ELECTRON DEPLETION AROUND A SPHERICAL PROBE AT FINITE MEAN FREE PATH

1. RESULT

A sphere of radius a, held at plasma potential in a plasma of electron density n, collects the electron current

I = (e n A v̄/4) / (1 + 3a/(4λ)),  A = 4πa².  (1)

Here v̄ is the mean electron speed and λ the electron mean free path. In the closure P5 below, the diffusion density around the sphere is

n(r) = n [1 − (a/r) x/(1 + x)],  x = 3a/(4λ).  (2)

With the diffusion coefficient D = λv̄/3, formula (1) joins two limits:

a/λ → 0:  I → I₀ = e n A v̄/4  (free collection),
a/λ → ∞:  I → 4πa e D n  (diffusion-limited collection).

Between the limits, (1) is an interpolation that rests on premise P5 below. Close to free collection the transport problem can be solved to first order in a/λ without P5, and the result is

I = I₀ [1 − a/(3λ)].  (3)

Formula (1) gives the coefficient 3/4 in place of 1/3 there. For a small correction to free collection, (3) is therefore the expression to use.

2. CONVENTIONS AND PREMISES

The elementary charge e is positive, and I is the magnitude of the collected electron current. The distance r is measured from the centre of the sphere. Electron temperature is given as the energy kTₑ, and m is the electron mass.

P1. No electric or magnetic force acts on the electrons outside the probe. The probe absorbs every electron that reaches it and emits none.

P2. The plasma is steady and unbounded, with no gain or loss of electrons in the volume. Far from the probe the electrons are isotropic and Maxwellian, with density n.

P3. Electrons collide with atoms that are at rest and infinitely heavy. Each collision is elastic and scatters isotropically, so an electron keeps its speed.

P4. The mean free path λ is the same for all speeds. Free path lengths s follow the distribution exp(−s/λ)/λ.

P5. Closure, used for (1) and (2): Fick's law holds down to r = a, and the flux density into the probe is κv̄nₛ. Here nₛ is the diffusion density continued to r = a, and κ is a number independent of a/λ.

3. PROOF OF THE MATCHED FORMULA

Step 1: diffusion coefficient. Consider electrons of one speed v. Isotropic scattering makes successive free flights uncorrelated in direction, so the mean square displacement after N flights is N times the mean square path:

⟨R²⟩ = N ∫₀^∞ s² exp(−s/λ) ds/λ = 2Nλ².

These flights take the mean time t = Nλ/v. In three dimensions ⟨R²⟩ = 6D(v)t, hence

D(v) = 2Nλ² v/(6Nλ) = λv/3.

The average over a Maxwellian distribution replaces v by v̄ and gives D = λv̄/3.

Step 2: free collection. Let θ be the angle between an electron's velocity and the inward normal of the surface. In an isotropic population the fraction ½ sin θ dθ of the electrons moves at angles between θ and θ + dθ, and each has normal velocity v cos θ. The one-way flux density per unit density is

v ∫₀^(π/2) ½ sin θ cos θ dθ = v/4.

A sphere is convex, so a straight line that arrives at its surface from outside has not crossed the sphere before. Without collisions the incoming electrons thus have the undisturbed distribution, and the current is

I₀ = e n A v̄/4.

For the Maxwellian, put w = v/√(2kTₑ/m). Then

v̄ = √(2kTₑ/m) ∫₀^∞ (4/√π) w³ exp(−w²) dw = √(2kTₑ/m) · 2/√π = √(8kTₑ/(πm)).

Step 3: diffusion field. By P2 the same electron current crosses every sphere around the probe. Fick's law, with inward flow counted positive, reads

4πr² D dn/dr = I/e.

Integration from r to infinity, where the density is n, gives

n(r) = n − I/(4πeDr),  (4)

and at the surface

nₛ = n − I/(4πeDa).  (5)

Step 4: matching. P5 states I = eAκv̄nₛ. Substitution into (5) gives

nₛ [1 + Aκv̄/(4πDa)] = n.

With A = 4πa² and D = λv̄/3 the second term in the bracket is

4πa²κv̄ · 3/(4πaλv̄) = 3κa/λ.

Therefore

I = e n A κ v̄ / (1 + 3κa/λ).  (6)

The same steps hold for each speed separately, with v in place of v̄ and λv/3 in place of D. The speed cancels in 3κa/λ, so every speed class is depleted by the same factor. The isotropic part of the distribution keeps its Maxwellian shape, and the use of v̄ and of a common D is consistent.

Step 5: value of κ. For a/λ → 0, (6) tends to enAκv̄. Step 2 requires enAv̄/4 in that limit. Since κ does not depend on a/λ, it follows that κ = 1/4, and (6) becomes (1).

The quantity nₛ is a matching density. In free flight the outgoing half of the distribution is missing at the absorbing surface, so the local density there is n/2, whereas (5) gives nₛ → n. The factor κ = 1/4 applies to nₛ.

Step 6: profile. Formula (1) is I = I₀/(1 + x). From the matching step,

I₀/(4πeDa) = n x.

Insertion into (4) gives

n(r) = n − (a/r) n x/(1 + x),

which is (2). At r = a the fractional depletion of the diffusion density is x/(1 + x). This equals the fractional loss of current,

1 − I/I₀ = x/(1 + x).  (7)

Step 7: diffusion limit. For a/λ → ∞ the 1 in the denominator of (6) drops out, and

I → e n A v̄ λ/(3a) = 4πa e n λv̄/3 = 4πa e D n.

The factor κ has cancelled. The diffusion limit is thus independent of the value of κ, while the free limit fixes that value.

How does the matched current pass from free to diffusion-limited collection? The plot shows I/I₀ from (1) against a/λ, together with the two limits. The limits cross at a/λ = 4/3, where (1) gives half the free current, and the matched curve approaches one limit on each side.

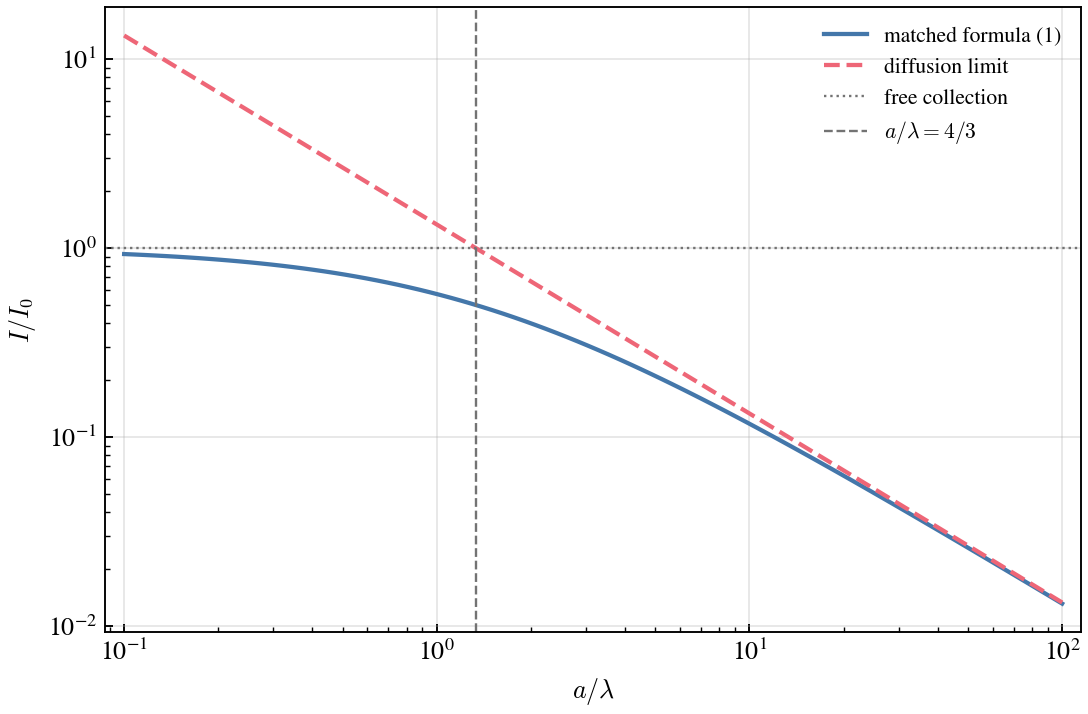

4. PROOF OF THE FIRST-ORDER LAW NEAR FREE COLLECTION

This section uses P1 to P4 and does not use P5.

Step 8: current and return probability. Trace an electron that arrives at the probe backward through its collisions. Elastic isotropic scattering gives a path and its reverse the same probability, so the backward path is a random flight with the same λ. It starts from the surface with directions weighted by cos θ, which is the weight of the incoming flux. If the backward path escapes to infinity, it carries the undisturbed Maxwellian density. If it meets the probe again, it carries nothing, because the probe emits no electrons. Hence

I = I₀ (1 − P),  (8)

where P is the probability that a random flight leaving the sphere with this weighting returns to it.

Step 9: return after one collision. From a point at distance r the sphere fills the fraction

q(r) = ½ [1 − √(1 − a²/r²)]

of all directions. A flight that leaves a surface element dA lies in the solid angle dΩ with probability cos θ dΩ/π, and collides within the path element ds with probability ds/λ, to lowest order in s/λ. It then returns directly with probability q(r). Thus

P₁ = (1/(πAλ)) ∫dA ∫cos θ dΩ ∫ds q(r).

For a fixed collision point, s² ds dΩ is the volume element dV, and cos θ dA/s² is the solid angle of dA seen from that point. Integrated over the visible surface, this solid angle is 4πq(r). With dV = 4πr² dr,

P₁ = (1/(πAλ)) ∫ 4πq² dV = (4/(a²λ)) ∫ₐ^∞ r² q² dr.

Since 2rq = r − √(r² − a²), the substitution r = a cosh t gives 2rq = a exp(−t) and dr = a sinh t dt. Hence

P₁ = (a/λ) ∫₀^∞ exp(−2t) sinh t dt = (a/λ) ∫₀^∞ ½ [exp(−t) − exp(−3t)] dt = a/(3λ).  (9)

Step 10: the omitted terms are of higher order. Two omissions have to be bounded.

(i) Attenuation on the way out and back. Each of the two path sections is shorter than r, so the attenuation factor differs from 1 by at most the smaller of 1 and 2r/λ. Because 1 − √(1 − u) ≤ u for 0 ≤ u ≤ 1, q ≤ a²/(2r²). The change in P₁ is therefore at most

(a²/λ) ∫ₐ^∞ min(1, 2r/λ) dr/r²,

which is of order (a/λ)² ln(λ/a).

(ii) Returns after two or more collisions. Ignoring capture raises the number of collision sites, and the weight cos θ/π is at most four times the isotropic weight 1/(4π). It suffices to bound the sites of an isotropic flight from a point source, at distance R from the source. The density of first collisions is at most 1/(4πλR²). Two such factors convolve to

(1/(16π²λ²)) · (2π/R) ∫₀^∞ ln|(1 + y)/(1 − y)| dy/y = π/(16λ²R),

because the integral equals π²/2. Each further collision convolves the density with that of first collisions. As R → 0 the density of third collisions therefore diverges logarithmically, from the convolution of a 1/R with a 1/R² singularity. The densities of later collisions stay finite, because a logarithmic singularity times 1/R² is integrable in three dimensions. For R much larger than λ, the density of collisions of all orders is that of a diffusing point source, v/(4πDλR) = 3/(4πλ²R). Hence C/(λ²R) with a numerical constant C bounds the density of second and later collisions at all R.

The average of 1/R over starting points on the sphere is 1/r for r > a. A direct hit from r has a probability of at most q exp(−(r − a)/λ). The contribution to P is therefore at most

4 ∫ₐ^∞ 4πr² · (C/(λ²r)) · (a²/(2r²)) exp(−(r − a)/λ) dr = 8πC (a/λ)² ∫ₐ^∞ exp(−(r − a)/λ) dr/r,

again of order (a/λ)² ln(λ/a).

Divided by a/λ, both terms vanish as a/λ → 0. Equations (8) and (9) thus give (3).

Step 11: comparison with the matched formula. For small x, (7) gives the loss x = 3a/(4λ). The ratio of the two first-order losses is (3/4)/(1/3) = 9/4. The closure P5 preserves the free current itself but overstates the first reduction by this factor.

5. NUMERICAL ILLUSTRATION: MODEL PLASMA IN ARGON

Consider an unmagnetised model plasma in argon at a pressure of 1 Pa and a gas temperature of 300 K. The electron–atom collision cross-section is an assumed, speed-independent parameter, σ = 10⁻¹⁹ m². The electron density is 10¹⁶ m⁻³, the electron temperature is kTₑ = 3 eV, and the probe radius is 1 mm. The currents below are those of this model.

The ideal-gas law and λ = 1/(Nσ) give

N = p/(kT) = 2.41 × 10²⁰ m⁻³,
λ = 41.4 mm,
a/λ = 0.0241.

The probe radius is less than a tenth of the mean free path. The mean speed and the diffusion coefficient are

v̄ = √(8kTₑ/(πm)) = 1.16 × 10⁶ m/s,
D = λv̄/3 = 1.60 × 10⁴ m²/s.

The collected currents are

free collection:  I₀ = 5.834 mA,
matched formula (1):  I = 5.731 mA,
first-order law (3):  I = 5.788 mA.

The loss relative to free collection is 1.78 % by the matched formula and 0.805 % by the first-order law. Both are below 1/20 of the free current, so the model probe is close to free collection.

If the current of the first-order law is read with the free-collection formula, the inferred density is 9.920 × 10¹⁵ m⁻³. Division by 1 − a/(3λ) restores the density of 10¹⁶ m⁻³. Correcting the same current with the factor 1 + 3a/(4λ) of the matched formula would give 1.010 × 10¹⁶ m⁻³, which is too high.